Mean switching activity of binary counters

STATEMENT

An n-bit binary counter (n ≥ 1) that runs through all its 2^n states and returns to its starting state toggles, on average over that cycle,

a_bin(n) = 2 − 2^(1−n)

state bits per count. A counter of the same length that follows the reflected Gray code toggles

a_Gray(n) = 1

state bit at every count, and so also on average. The binary total over the cycle is 2^(n+1) − 2 toggles, the Gray total 2^n.

If every state bit drives the same linear capacitance C to ground and swings between 0 and the supply voltage V, the mean energy drawn from the supply to charge these capacitances is

E = ½ a C V² per count,

with a = a_bin or a = a_Gray.

PREMISES AND CONVENTIONS

(P1) The state of the binary counter is the integer k, 0 ≤ k ≤ 2^n − 1, held as bits b_0, b_1, …, b_(n−1) with k = Σ b_j 2^j. Bit 0 is the least significant.

(P2) One count replaces k by k + 1, and replaces 2^n − 1 by 0. This last count is called the wrap. A full cycle consists of 2^n counts and includes the wrap.

(P3) A toggle is one change of one state bit, either 0 → 1 (a rise) or 1 → 0 (a fall). A rise followed by a fall is therefore two toggles.

(P4) At each count a state bit either keeps its value or makes one single transition to its new value. The activity a is the number of toggles of all state bits in the cycle, divided by the number of counts. Clock nodes, carry logic and decoders are not part of it.

(P5) The Gray counter passes through the words G(0), G(1), …, G(2^n − 1) and back to G(0), where

G(k) = k ⊕ ⌊k/2⌋.

Here ⊕ is the bitwise exclusive-or, and ⌊k/2⌋ is the word k shifted by one place towards the least significant end. This defines the reflected Gray code used below.

Every transition occurs once in a full cycle, so the totals do not depend on the state in which the cycle starts.

STEP 1. WHEN A BINARY BIT TOGGLES

Adding 1 to k means feeding a carry c_0 = 1 into bit 0. At bit j the sum bit and the outgoing carry are

new b_j = b_j ⊕ c_j,
c_(j+1) = b_j c_j.

The first line shows that bit j toggles if and only if c_j = 1. Repeated use of the second line gives

c_j = b_0 b_1 … b_(j−1),

with the empty product equal to 1 for j = 0. Hence bit j toggles if and only if all bits below it are 1. The j lower bits are all 1 when k leaves the remainder 2^j − 1 on division by 2^j, which is the same as saying that k + 1 is divisible by 2^j. This gives the toggle rule:

bit j toggles in the count that starts from k ⇔ 2^j divides k + 1.

The rule covers the wrap as well. There all bits are 1, so every carry c_j is 1 and every bit toggles; the carry out of bit n − 1 is dropped, which leaves the state 0 required by (P2). In agreement with this, k + 1 = 2^n is divisible by every 2^j with j ≤ n − 1.

A second consequence is needed for the Gray code. If bit j toggles, all bits below it toggle too, because divisibility by 2^j implies divisibility by every lower power of 2. The toggling bits of one count are therefore the bits 0, 1, …, r − 1 for some r with 1 ≤ r ≤ n.

STEP 2. TOGGLES OF ONE BIT IN A FULL CYCLE

As k runs from 0 to 2^n − 1, the number k + 1 runs from 1 to 2^n. Among these integers the multiples of 2^j are

2^j, 2·2^j, 3·2^j, …, 2^(n−j)·2^j,

which are 2^(n−j) in number. By the toggle rule,

t_j = 2^(n−j), j = 0, 1, …, n − 1.

Bit 0 toggles at each of the 2^n counts, each further bit half as often as the one below it, and the top bit twice per cycle. Division by 2^n gives the activity of the single bit,

a_j = 2^(−j).

STEP 3. SUM OVER THE BITS

The total number of toggles in the cycle is

S = Σ_(j=0…n−1) 2^(n−j) = 2^n + 2^(n−1) + … + 4 + 2.

Doubling each term gives

2S = 2^(n+1) + 2^n + … + 8 + 4.

In the difference 2S − S all terms cancel except the first of 2S and the last of S:

S = 2^(n+1) − 2.

Division by the 2^n counts of the cycle yields

a_bin(n) = (2^(n+1) − 2)/2^n = 2 − 2^(1−n),

which is the first claim.

For n = 3 the counts starting from k = 0, 1, …, 7 toggle 1, 2, 1, 3, 1, 2, 1, 3 bits. Their sum is 14 = 2^4 − 2, and the mean is 14/8 = 7/4 = 2 − 2^(−2).

The formula also shows what an added bit contributes:

a_bin(n+1) − a_bin(n) = 2^(1−n) − 2^(−n) = 2^(−n).

This is the activity of the new top bit, a_j with j = n. The activity thus rises with n, stays below 2 for every finite n, and tends to 2 as n → ∞.

STEP 4. THE GRAY COUNTER TOGGLES ONE BIT PER COUNT

Let x_j and y_j be the bits of two n-bit words x and y, with x_n = y_n = 0. Shifting commutes with the bitwise exclusive-or, since bit j of ⌊x/2⌋ ⊕ ⌊y/2⌋ and bit j of ⌊(x ⊕ y)/2⌋ are both x_(j+1) ⊕ y_(j+1). Therefore

G(x) ⊕ G(y) = x ⊕ y ⊕ ⌊x/2⌋ ⊕ ⌊y/2⌋ = G(x ⊕ y).

First, the 2^n Gray words are all different. If x ≠ y, the word z = x ⊕ y has a highest 1 at some position p. The shifted word ⌊z/2⌋ has a 0 at position p, so G(z) has a 1 there. Hence G(x) ⊕ G(y) ≠ 0, and the Gray counter passes through 2^n distinct states.

Secondly, let k′ be the binary successor of k, the wrap included. The 1s of k ⊕ k′ mark the binary bits that toggle. By Step 1 these are the bits 0 to r − 1, so that

k ⊕ k′ = 2^r − 1, 1 ≤ r ≤ n.

The Gray bits that toggle in the same count are marked by

G(k) ⊕ G(k′) = G(2^r − 1) = (2^r − 1) ⊕ (2^(r−1) − 1) = 2^(r−1).

The last equality holds because the first word has 1s at positions 0 to r − 1 and the second at positions 0 to r − 2; only position r − 1 survives. The result has a single 1, so exactly one Gray bit toggles at every count, the wrap included. This proves a_Gray(n) = 1.

No counter that changes its state at every count can have a lower activity, because two different words differ in at least one bit. The Gray counter reaches this lower bound.

Steps 3 and 4 are illustrated by a plot of the mean activity over a full cycle against the number of bits n, from 1 to 8. The two counters agree at n = 1; for longer counters the binary activity rises towards 2, while the Gray activity stays at 1. Only the points at whole n have a meaning, and the line through the binary points guides the eye.

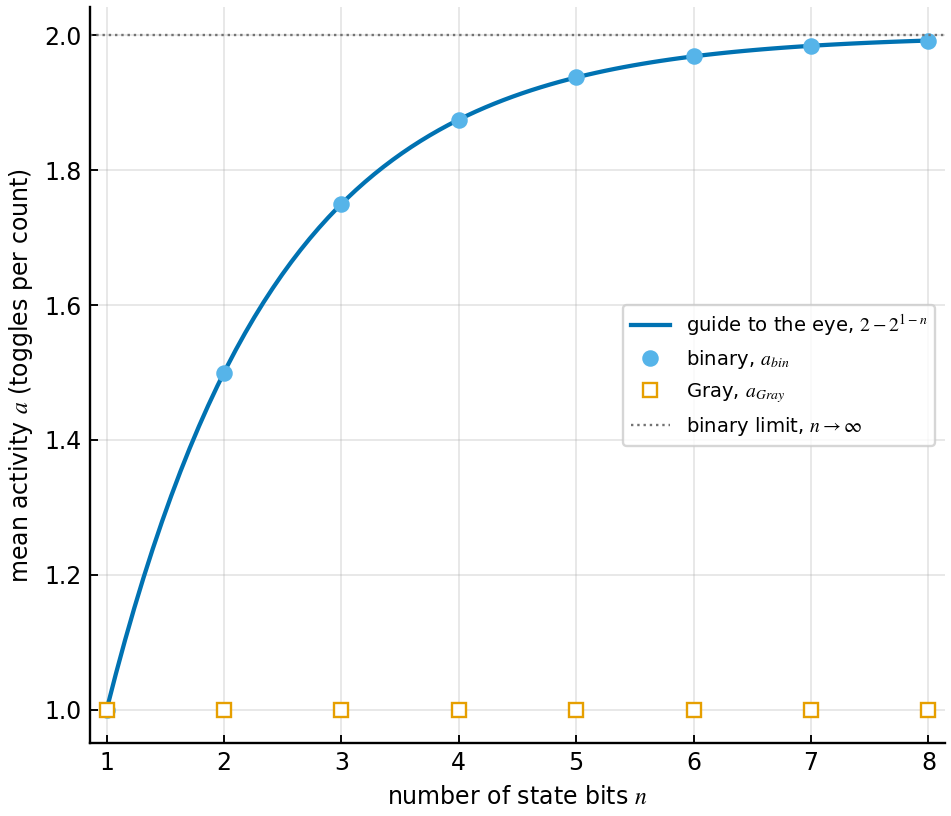

STEP 5. HOW THE GRAY TOGGLES ARE SHARED

Step 4 shows that Gray bit j toggles when r = j + 1, that is, when binary bit j toggles and binary bit j + 1 does not. Since each toggle of binary bit j + 1 is accompanied by one of bit j, the numbers subtract. For j ≤ n − 2,

g_j = 2^(n−j) − 2^(n−j−1) = 2^(n−j−1).

For the top position there is no higher bit to subtract, and

g_(n−1) = 2.

The sum is (2^n + … + 4 + 2) without its first term 2^n, which is 2^n − 2, plus the 2 toggles of the top bit. It equals 2^n, one per count, as required by Step 4.

Bit by bit, then, the Gray counter has half the toggles of the binary counter at each position below the top, and the same number at the top.

STEP 6. A RUN THAT STOPS BEFORE THE WRAP

Let the binary counter start at 0 and make M counts, with 1 ≤ M ≤ 2^n − 1. By the toggle rule bit j toggles once for each multiple of 2^j among 1, …, M, hence ⌊M/2^j⌋ times. Write M = Σ m_i 2^i with bits m_i, and let s(M) = Σ m_i be the number of its 1s. Dropping the bits below position j gives

⌊M/2^j⌋ = Σ_(i≥j) m_i 2^(i−j).

Summing over j and exchanging the order of the sums,

T(M) = Σ_i m_i (2^i + 2^(i−1) + … + 1) = Σ_i m_i (2^(i+1) − 1) = 2M − s(M).

The mean over this run is 2 − s(M)/M toggles per count. It depends on the stopping value M, which is why the statement specifies a full cycle.

For M = 2^n − 1 all n bits of M are 1, and T = 2^(n+1) − 2 − n. The wrap then adds n toggles and restores the total 2^(n+1) − 2 of Step 3.

STEP 7. FROM TOGGLES TO ENERGY

Let state bit j drive a linear capacitance C_j to ground. A rise charges it from 0 to V out of a supply at constant voltage V; a fall discharges it to ground and draws nothing from the supply. With the charging current i = C_j dv/dt, the energy supplied in one rise is

∫ V i dt = V C_j ∫_(0…V) dv = C_j V².

After a full cycle each bit is back at its starting value, so its rises and falls are equal in number. Half of its toggles are rises. The mean supply energy per count is therefore

E_bin = ½ V² Σ_j C_j t_j/2^n = ½ V² Σ_j C_j 2^(−j)

for the binary counter, and

E_Gray = ½ V² Σ_j C_j g_j/2^n

for the Gray counter. With the same set of C_j in both, Step 5 gives the difference

E_bin − E_Gray = ½ V² Σ_(j=0…n−2) C_j 2^(−j−1),

which is positive for n ≥ 2 and positive capacitances. For n = 1 the sum is empty and the two energies agree.

If all C_j equal C, the sums reduce to the activities:

E_bin = ½ C V² (2 − 2^(1−n)), E_Gray = ½ C V².

At a count rate f the corresponding mean powers over a full cycle are f E_bin and f E_Gray.

NUMERICAL ILLUSTRATION: A 16-BIT TIMER COUNTER

A free-running timer counter with n = 16 counts at f = 10 MHz from a supply of V = 0.8 V. Each state bit is assumed to drive C = 2 fF. The energies and powers below are those of this model and refer to the state-bit loads.

Length of the cycle: 2^n = 65536 counts, completed in 2^n/f = 6.55 ms.

Binary toggles per cycle: 2^(n+1) − 2 = 131070.

Binary activity: a_bin = 2 − 2^(1−n) = 1.999969 toggles per count, which lies below 2 by 2^(1−n) = 3.05 × 10⁻⁵.

Supply energy per count: E_bin = ½ a_bin C V² = 1.28 fJ for the binary sequence and E_Gray = ½ C V² = 0.640 fJ for the Gray sequence.

Mean power: f E_bin = 12.8 nW and f E_Gray = 6.40 nW. With equal loads the ratio of the two powers is a_bin/a_Gray = 1.999969.